# Appendix: The Guglielmi law for two-step particle codeposition

A cathode grows metal from a bath that carries suspended inert particles. A particle is first held loosely at the surface, then strongly, and is finally enclosed by metal. The derivation below relates the particle volume fraction $f$ of the deposit to the particle volume fraction $C$ of the bath and to the overpotential.

## 1. Conventions and premises

The overpotential $\eta>0$ is the magnitude of the cathodic overpotential, and cathodic current densities are counted positive. $F$ is the Faraday constant, $R$ the gas constant, $T$ the temperature, $n$ the number of electrons per deposited metal atom and $V_m$ the molar volume of the metal. Rates of volume growth are volumes per electrode area and time, so they have the unit of a velocity.

Let $\sigma$ be the fraction of the electrode area under loosely held particles and $\theta<1$ the fraction under strongly held ones. The remaining fraction, $1-\sigma-\theta$, is bare. The premises are:

1. **Loose adsorption.** Particles attach to bare area at the rate $k_aC$ and detach at the rate $k_d$ per loosely covered area. Both constants are independent of coverage and of $\eta$. The bath composition at the surface equals that of the bulk.
2. **Strong adsorption.** A loosely held particle becomes strongly held at the rate $k_s$ and keeps its covered area. The step is irreversible and field-assisted, with $k_s\propto e^{B\eta}$.
3. **Enclosure.** Metal encloses strongly held particles at the rate $k_g$, and their area becomes bare metal again. Enclosed particles stay in the deposit.
4. **Metal growth.** Metal grows on the whole area that is free of strongly held particles, including the area under loosely held ones. Its current density there follows the Tafel law $j=i_0e^{A\eta}$, where $i_0$ is the exchange current density.
5. **Steady, compact growth.** The coverages are constant in time, and the deposit consists of metal and particles without pores.
6. **Fast loose exchange.** $k_a$ and $k_d$ are large at fixed ratio $K=k_a/k_d$, so that $k_s/k_d\to0$.

Since $C$ is a volume fraction, $K$ is a pure number.

## 2. Loose coverage

The loosely covered area gains by attachment and loses by detachment and by conversion to the strong state. In the steady state

$$k_aC(1-\sigma-\theta)-k_d\sigma-k_s\sigma=0 .$$

Collecting the terms in $\sigma$ gives

$$\frac{\sigma}{1-\theta}=\frac{k_aC}{k_aC+k_d+k_s}. \tag{1}$$

Division of numerator and denominator by $k_d$, followed by the limit of premise 6, yields the Langmuir form

$$\sigma=(1-\theta)\,\frac{KC}{1+KC}. \tag{2}$$

The factor $1-\theta$ appears because strongly held particles take their area away from the loose equilibrium.

## 3. Particle volume entering the deposit

Let $h$ be the particle volume per covered area. Conversion to the strong state then transfers the volume $hk_s\sigma$ per electrode area and time. By premise 2 this can be written with a constant $v_0$:

$$hk_s=v_0e^{B\eta},\qquad R_p=v_0e^{B\eta}\sigma. \tag{3}$$

Thus $v_0$ is the transfer rate per loosely covered area, extrapolated to $\eta=0$.

The strongly covered area obeys $k_s\sigma-k_g\theta=0$ in the steady state. Multiplication by $h$ shows that the volume enclosed, $hk_g\theta$, equals the volume transferred, $hk_s\sigma$. Hence $R_p$ is also the rate at which particle volume enters the deposit. With equation (2),

$$R_p=(1-\theta)\,v_0e^{B\eta}\,\frac{KC}{1+KC}. \tag{4}$$

## 4. Metal volume entering the deposit

By premise 4 the metal current per total electrode area is $(1-\theta)i_0e^{A\eta}$. Faraday's law converts it to moles per area and time through division by $nF$. Multiplication by $V_m$ gives

$$R_m=(1-\theta)\,\frac{V_mi_0}{nF}\,e^{A\eta}. \tag{5}$$

Any current spent on a side reaction, such as hydrogen evolution, is not part of this partial current.

## 5. The codeposition law

During a time $\tau$ of steady growth, the deposit gains the particle volume $R_p\tau$ and the metal volume $R_m\tau$ per area. Without pores,

$$f=\frac{R_p}{R_p+R_m},\qquad \frac{f}{1-f}=\frac{R_p}{R_m}.$$

Insertion of equations (4) and (5) cancels $1-\theta$ and gives the Guglielmi law:

$$\boxed{\frac{f}{1-f}=\frac{nFv_0}{V_mi_0}\,e^{(B-A)\eta}\,\frac{KC}{1+KC}} \tag{6}$$

The strong coverage therefore need not be known when $\eta$ is given. The prefactor is a pure number, because $V_mi_0/(nF)$ is a velocity like $v_0$.

## 6. Consequences

**Dependence on overpotential.** At fixed $C$, the logarithm of equation (6) has the derivative $B-A$ with respect to $\eta$. Since $d\ln[f/(1-f)]=df/[f(1-f)]$,

$$\frac{\partial f}{\partial\eta}=(B-A)f(1-f). \tag{7}$$

A higher overpotential enriches the deposit in particles if $B>A$ and depletes it if $B<A$.

**Dependence on current density.** The Tafel law gives $\eta=A^{-1}\ln(j/i_0)$. Substitution in equation (6) yields

$$\frac{f}{1-f}=\frac{nFv_0}{V_mi_0}\left(\frac{j}{i_0}\right)^{B/A-1}\frac{KC}{1+KC}. \tag{8}$$

Here $j$ refers to the area free of strongly held particles. If $i$ is the metal current per total electrode area, then $j=i/(1-\theta)$.

**Straight-line form.** Define the saturation ratio

$$S=\frac{nFv_0}{V_mi_0}e^{(B-A)\eta}.$$

It is the value of $f/(1-f)$ in the limit $KC\to\infty$. Inversion of equation (6) and multiplication by $C$ give

$$\frac{C(1-f)}{f}=\frac1S\left(C+\frac1K\right). \tag{9}$$

At fixed $\eta$ this is a straight line in $C$ with slope $1/S$. Lines for different overpotentials meet the horizontal axis at the common point $C=-1/K$, which determines $K$. The logarithm of the slope changes with $\eta$ at the rate $A-B$.

If $C/f$ is plotted instead, $C$ is added to both sides of equation (9):

$$\frac Cf=\left(1+\frac1S\right)C+\frac1{KS}. \tag{10}$$

This is also a straight line, but its zero lies at $C=-1/[K(1+S)]$. Reading the zero as $-1/K$ would return the apparent constant $K(1+S)$. The two readings agree in the limit $S\to0$.

## 7. Illustration: silicon carbide in nickel

Consider a model bath from which a nickel contact layer with silicon carbide particles is grown. Nickel is deposited from Ni²⁺, so $n=2$. The given conditions are $T$ = 323 K, $\eta$ = 0.3 V and $C$ = 0.05. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| cathodic transfer coefficient $\alpha_c$, with $A=\alpha_cF/(RT)$ | 0.5 |
| exchange current density $i_0$ | 1 A/m² |
| field coefficient $B$ | 12 V⁻¹ |
| transfer rate $v_0$ | 0.05 nm/s |
| loose adsorption constant $K$ | 10 |
| metal molar volume $V_m$ | 7 cm³/mol |
| particle volume per covered area $h$ | 500 nm |
| detachment rate $k_d$ | 1 s⁻¹ |

**Metal.** The Tafel coefficient is $A$ = 18.0 V⁻¹, and the current density on the free area is $j$ = 219 A/m². Division of equation (5) by $1-\theta$ gives a metal growth rate of 7.94 nm/s.

**Particles.** The Langmuir factor is $KC/(1+KC)$ = 0.333. Division of equation (4) by $1-\theta$ gives a particle volume rate of 0.610 nm/s.

**Composition.** The ratio of the two rates is $f/(1-f)$ = 0.0768, hence

$f$ = 0.0713, or 7.13 % by volume.

Because $B<A$ for these parameters, equation (7) states that a higher overpotential lowers this fraction.

Each curve of $f$ against $C$ flattens as the bath becomes richer in particles, and the curves for higher overpotentials lie lower. They follow equation (6) at three overpotentials, with $T$ = 323 K and the assumed parameters of the table held fixed. The vertical line marks the given bath, $C$ = 0.05, and meets the curve for $\eta$ = 0.3 V at the composition computed above.

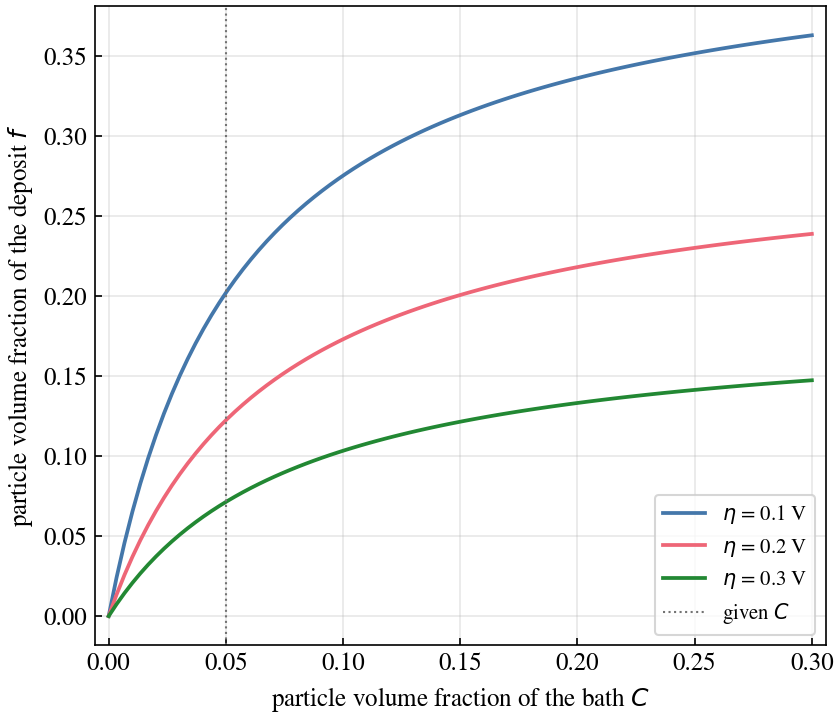

**Straight-line reading.** The saturation ratio is $S$ = 0.230. A plot of $C/f$ against $C$ would therefore give the apparent constant $K(1+S)$ = 12.3, whereas equation (9) returns the assumed $K$ = 10.

**Check of premise 6.** Equation (3) gives $k_s=v_0e^{B\eta}/h$ = 0.00366 s⁻¹. The ratio of equation (1) to its Langmuir limit shows that finite $k_s$ lowers $\sigma/(1-\theta)$ by the relative amount

$$\frac{k_s}{k_d(1+KC)+k_s}.$$

This equals 0.243 % here. The ratio $f/(1-f)$ falls by the same relative amount, since it is proportional to $\sigma/(1-\theta)$. The computed composition belongs to the model with the parameters listed above.